\section*{Error of a single lumped $\pi$ section for a through-silicon via}

A uniform via of length $L$ has series impedance $z$ and shunt admittance $y$ per unit length. A simple $\pi$ section replaces it by one series impedance $zL$ and a shunt admittance $yL/2$ at each end. With $\gamma=\sqrt{zy}$, the relative errors of these elements have leading magnitudes $|\gamma L|^2/6$ (series) and $|\gamma L|^2/12$ (shunt). This page evaluates them for a model polysilicon via of length 100~$\mu$m at 5~GHz. A wrong attempt comes first, then its repair.

\subsection*{Model and conventions}

Phasors carry the factor $e^{j\omega t}$ with $\omega=2\pi f$. The coordinate $s$ runs along the via from port 1 to port 2. The current $I_1$ enters at port 1, and $I_2$ leaves at port 2.

The via is a round polysilicon core of radius $a$, an oxide liner of thickness $d$, and an ideal return conductor that begins at radius $b=a+d$. This conductor stands in for the surrounding silicon. The model has these assumed parameters:
\begin{itemize}
\item core radius $a=$ 2~$\mu$m and core resistivity $\rho=$ 10~$\Omega\,\mu$m;
\item liner thickness $d=$ 0.1~$\mu$m and relative permittivity $\varepsilon_r=$ 4.
\end{itemize}
The current density is taken as uniform over the core, the liner as free of loss, and the permeability as $\mu_0$ throughout. The line is uniform, and its ends add no further elements.

The resistance per unit length is $r=\rho/(\pi a^2)$. A charge $q$ per unit length produces the radial field $q/(2\pi\varepsilon_0\varepsilon_r R)$ at radius $R$ in the liner. Integrating it from $a$ to $b$ gives the voltage, hence the capacitance per unit length
\begin{equation}
c=\frac{2\pi\varepsilon_0\varepsilon_r}{\ln(b/a)} .
\label{eq:c}
\end{equation}

For the inductance per unit length $\ell$, set the magnetic energy per unit length equal to $\ell I^2/2$. The magnetic field strength is $IR/(2\pi a^2)$ in the core, $I/(2\pi R)$ in the liner, and zero in the ideal return conductor. The core contributes $\mu_0/(8\pi)$ and the liner $(\mu_0/2\pi)\ln(b/a)$, so
\begin{equation}
\ell=\frac{\mu_0}{2\pi}\left[\ln\frac{b}{a}+\frac14\right].
\label{eq:l}
\end{equation}

Thus $z=r+j\omega\ell$ and $y=j\omega c$. The totals $Z=zL$ and $Y=yL$ follow from
\begin{itemize}
\item $rL=$ 79.6~$\Omega$;
\item $\omega\ell L=$ 0.188~$\Omega$;
\item $\omega cL=$ 14.3~mS.
\end{itemize}

\subsection*{Wrong attempt: do not use this result}

\textbf{Everything concluded in this section is wrong.} The error formulas themselves are correct and are derived further down. The fault lies in what is put into them.

The attempt starts from the free-space wavelength $\lambda_0=c_0/f$, where $c_0$ is the speed of light in vacuum. At 5~GHz this is 60.0~mm. It then writes
\begin{equation}
\gamma=j\,\frac{2\pi}{\lambda_0}
\qquad\text{(wrong for this via)}
\label{eq:wrong}
\end{equation}
and obtains $|\gamma L|=2\pi L/\lambda_0=$ 0.0105. Division of the square by 6 and by 12 gives a series error of 18.3 parts per million and a shunt error of 9.15 parts per million.

\textbf{Wrong answer:} one simple $\pi$ section reproduces the elements of this via to within 18.3 parts per million.

\subsection*{The symptom}

Divide the via into two halves and give each half its own simple $\pi$ section. Each half has series impedance $Z/2$ and shunt admittance $Y/4$ at each of its ends. Then compare the short-circuit transfer impedance $B=V_1/I_2$, measured with $V_2=0$, of the two circuits.

For the single section the whole current $I_2$ flows through $Z$, because the far shunt element is shorted. Hence $B_1=Z$. In the divided circuit, the voltage at the midpoint is $V_m=(Z/2)I_2$. The two shunt elements that meet there have total admittance $Y/2$ and draw the current $(Y/2)V_m$. The first series element carries this current as well as $I_2$, so
\begin{equation}
B_2=\frac{Z}{2}+\frac{Z}{2}\left(1+\frac{YZ}{4}\right)
=Z\left(1+\frac{ZY}{8}\right).
\label{eq:split}
\end{equation}

The relative change on splitting is $|ZY|/8$. The element values listed above give 14.3\%. The wrong attempt requires $ZY=(\gamma L)^2$ with its own $\gamma$, which predicts a change of 13.7 parts per million. The two values contradict each other, although both claim to describe the same via.

A second symptom needs no circuit. The product $2\pi L/\lambda_0$ contains the frequency, the length and $c_0$. It contains neither $\rho$ nor $d$. The wrong error estimate therefore stays the same if the core resistivity is doubled, while $rL$, and with it the real part of $Z$, doubles.

\subsection*{The faulty line}

The faulty line is Eq.~\eqref{eq:wrong}. The propagation constant of a line is fixed by its own series impedance and shunt admittance:
\begin{equation}
\gamma^2=zy=-\omega^2\ell c+j\omega rc .
\label{eq:gamma}
\end{equation}
This reduces to $-(2\pi/\lambda_0)^2=-\omega^2/c_0^2$ if $r=0$ and $\ell c=\mu_0\varepsilon_0$. The model via meets neither condition.

The two violations can be separated. From Eqs.~\eqref{eq:c} and \eqref{eq:l},
\begin{equation}
\frac{\ell c}{\mu_0\varepsilon_0}
=\varepsilon_r\left[1+\frac{1}{4\ln(b/a)}\right].
\label{eq:slow}
\end{equation}
The permittivity of the liner raises this ratio, and so does the magnetic energy stored in the core, where the model has no radial electric field. Taking the modulus of Eq.~\eqref{eq:gamma} and dividing by $\omega^2/c_0^2$ gives
\begin{equation}
\frac{|\gamma|^2}{(2\pi/\lambda_0)^2}
=\varepsilon_r\left[1+\frac{1}{4\ln(b/a)}\right]
\sqrt{1+\left(\frac{r}{\omega\ell}\right)^2}.
\label{eq:ratio}
\end{equation}

The slow-wave factor, Eq.~\eqref{eq:slow}, is 24.5. The square root, which is the loss factor, is 424. A correction of the wavelength for the slow wave alone would therefore still leave the estimate too small by the loss factor. In this via the resistance has to enter $\gamma$.

\subsection*{Mended derivation}

\paragraph{Step 1: the line.} The voltage and current obey
\begin{equation}
\frac{dV}{ds}=-zI,\qquad \frac{dI}{ds}=-yV .
\end{equation}
Write $\theta=\gamma L$ and $Z_c=z/\gamma$, which also equals $\gamma/y$. Integration from port 2 back to port 1 gives
\begin{equation}
\begin{aligned}
V_1&=V_2\cosh\theta+I_2Z_c\sinh\theta,\\
I_1&=V_2\,\frac{\sinh\theta}{Z_c}+I_2\cosh\theta .
\end{aligned}
\label{eq:line}
\end{equation}
Either root of $\gamma^2=zy$ may be used. A change of its sign reverses both $Z_c$ and $\sinh\theta$ and leaves Eq.~\eqref{eq:line} unchanged.

\paragraph{Step 2: the $\pi$ section.} Let the series element be $Z_\pi$ and the shunt element at each end $Y_\pi$. The series element carries $I_2+Y_\pi V_2$, so
\begin{equation}
\begin{aligned}
V_1&=(1+Z_\pi Y_\pi)V_2+Z_\pi I_2,\\
I_1&=Y_\pi(2+Z_\pi Y_\pi)V_2+(1+Z_\pi Y_\pi)I_2 .
\end{aligned}
\label{eq:pi}
\end{equation}

\paragraph{Step 3: matching.} Comparison of the coefficients of $I_2$ in the two voltage equations gives $Z_\pi=Z_c\sinh\theta$. Comparison of the coefficients of $V_2$ gives $Z_\pi Y_\pi=\cosh\theta-1$. For $\sinh\theta\neq0$ the identity $(\cosh\theta-1)/\sinh\theta=\tanh(\theta/2)$ then yields $Y_\pi=\tanh(\theta/2)/Z_c$. Substituting $Z_c=Z/\theta$ in the first result and $1/Z_c=Y/\theta$ in the second, we find
\begin{equation}
Z_\pi=Z\,\frac{\sinh\theta}{\theta},\qquad
2Y_\pi=Y\,\frac{\tanh(\theta/2)}{\theta/2}.
\label{eq:exact}
\end{equation}
The current equations match too. Their $I_2$ coefficients agree with the voltage coefficients already matched, and both transfer matrices have determinant 1, which fixes the remaining coefficient.

Equation~\eqref{eq:exact} is the exact $\pi$ equivalent of the uniform line at the frequency for which $\theta$ is evaluated.

\paragraph{Step 4: the error.} Define each relative error as the simple element divided by the exact element, minus 1:
\begin{equation}
\epsilon_Z=\frac{\theta}{\sinh\theta}-1,\qquad
\epsilon_Y=\frac{\theta/2}{\tanh(\theta/2)}-1 .
\label{eq:err}
\end{equation}
Insert $\sinh\theta=\theta+\theta^3/6+\dots$ and $\tanh(\theta/2)=\theta/2-\theta^3/24+\dots$. The leading terms for small $|\theta|$ are
\begin{equation}
\epsilon_Z=-\frac{\theta^2}{6}+O(\theta^4),\qquad
\epsilon_Y=+\frac{\theta^2}{12}+O(\theta^4).
\label{eq:lead}
\end{equation}
Their magnitudes are $|\gamma L|^2/6$ and $|\gamma L|^2/12$. The errors are complex because $\theta^2$ is complex. These magnitudes therefore measure the distance between two complex numbers, which differs in general from the change of a modulus.

\subsection*{Size of the error in this via}

Equation~\eqref{eq:gamma} gives $|\gamma L|=$ 1.07, in place of the value 0.0105 of the wrong attempt. The results are:

\begin{center}
\begin{tabular}{lll}
\hline
Estimate & Series element & Shunt element\\
\hline
Wrong: free-space wavelength & 18.3 ppm & 9.15 ppm\\
Leading order, Eq.~\eqref{eq:lead} & 19.0\% & 9.50\%\\
Full, magnitude of Eq.~\eqref{eq:err} & 18.9\% & 9.50\%\\
\hline
\end{tabular}
\end{center}

Here ppm means parts per million. At leading order the slip makes both errors too small by the same factor, the right-hand side of Eq.~\eqref{eq:ratio}. Its value is 10.4 thousand. These numbers belong to the model via with its assumed parameters.

\subsection*{Modulus and phase}

To see where the error sits, expand the logarithms of the two ratios in Eq.~\eqref{eq:err}, on the branch that vanishes at $\theta=0$:
\begin{equation}
\begin{aligned}
\ln\frac{\theta}{\sinh\theta}&=-\frac{\theta^2}{6}+\frac{\theta^4}{180}+O(\theta^6),\\
\ln\frac{\theta/2}{\tanh(\theta/2)}&=\frac{\theta^2}{12}-\frac{7\theta^4}{1440}+O(\theta^6).
\end{aligned}
\label{eq:log}
\end{equation}
The real part of each logarithm describes the modulus and the imaginary part the phase. Put $\theta^2=-p+jx$ with $p=\omega^2\ell cL^2$ and $x=\omega rcL^2$. To the order shown,
\begin{equation}
\begin{aligned}
\ln\left|\frac{\theta}{\sinh\theta}\right|&\simeq\frac p6+\frac{p^2-x^2}{180},\\
\ln\left|\frac{\theta/2}{\tanh(\theta/2)}\right|&\simeq-\frac p{12}-\frac{7(p^2-x^2)}{1440}.
\end{aligned}
\label{eq:mod}
\end{equation}
The resistance enters the phase in first order, through $-x/6$ and $+x/12$. It enters the modulus in second order.

For the model via, $p=$ 0.00269 and $x=$ 1.14. In both lines of Eq.~\eqref{eq:mod} the term in $x^2$ is larger in magnitude than the term linear in $p$, and it sets the sign. The full ratios give the following comparison with the exact elements:
\begin{itemize}
\item The simple series impedance has a modulus smaller by 0.671\% and a phase lower by 10.9 degrees.
\item The simple shunt admittance has a modulus larger by 0.607\% and a phase higher by 5.42 degrees.
\end{itemize}
A comparison of moduli alone would thus miss most of the error in this via.

\subsection*{Which port test reveals the error}

The short-circuit transfer impedance equals the series element, by Eq.~\eqref{eq:pi} with $V_2=0$. It therefore shows the full series error $\epsilon_Z$.

The voltage at an open far end behaves differently. With $I_2=0$ the line gives $V_2/V_1=1/\cosh\theta$, and the simple section gives $1/(1+\theta^2/2)$. The relative error of the simple section is
\begin{equation}
\frac{\cosh\theta}{1+\theta^2/2}-1=\frac{\theta^4}{24}+O(\theta^6).
\label{eq:open}
\end{equation}
The term in $\theta^2$ has cancelled. For the model via the magnitude of the left-hand side is 4.71\%, which is smaller than the series error in the table. To test the series element, short the far end and read the complex ratio $V_1/I_2$.

\subsection*{Repair of the circuit model}

At a single frequency, the elements of Eq.~\eqref{eq:exact} remove the error within the premises of the model. A circuit built from simple sections can instead be divided. For two equal sections, Eqs.~\eqref{eq:split} and \eqref{eq:exact} give the relative error of the short-circuit transfer impedance as
\begin{equation}
\left(1+\frac{\theta^2}{8}\right)\frac{\theta}{\sinh\theta}-1
=-\frac{\theta^2}{24}+O(\theta^4).
\label{eq:two}
\end{equation}
The leading error is a quarter of that of one section. In the model via the magnitude of the left-hand side is 4.81\%.

The leading series error can also be turned into a length limit. For a tolerated magnitude $\delta$, Eq.~\eqref{eq:lead} gives
\begin{equation}
L_{\max}=\frac{\sqrt{6\delta}}{|\gamma|}.
\label{eq:lmax}
\end{equation}
With $\delta=$ 1\% and the model parameters at 5~GHz, this is 22.9~$\mu$m, shorter than the via. The free-space wavelength would have allowed 2.34~mm. Before Eq.~\eqref{eq:lmax} is applied to another via, compute $z$ and $y$ for its own geometry and materials, and form $\gamma$ from their product.

The full series error $|\epsilon_Z|$ of one simple $\pi$ section lies far above the estimate from the free-space wavelength at every via length plotted, with the frequency held at 5~GHz and the core and liner parameters unchanged. It crosses the tolerance of 1\% near 22.9~$\mu$m, whereas the wrong estimate does so only at 2.34~mm. By that length the full error has levels off near 100\%, because $\theta/\sinh\theta$ has become very small.

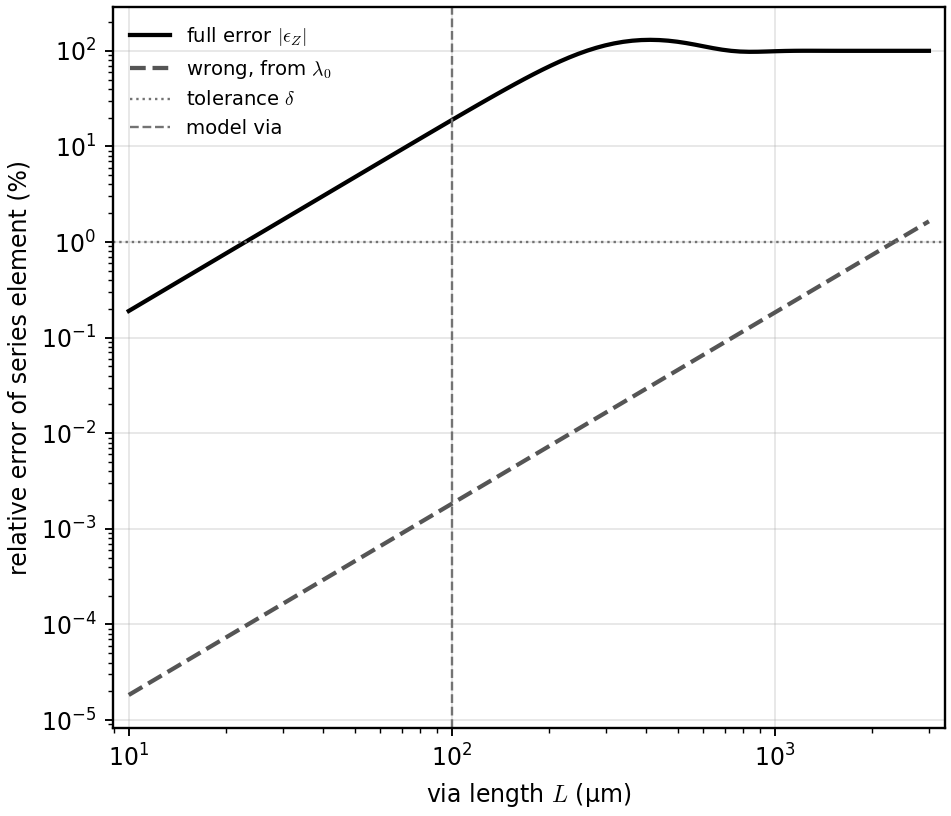

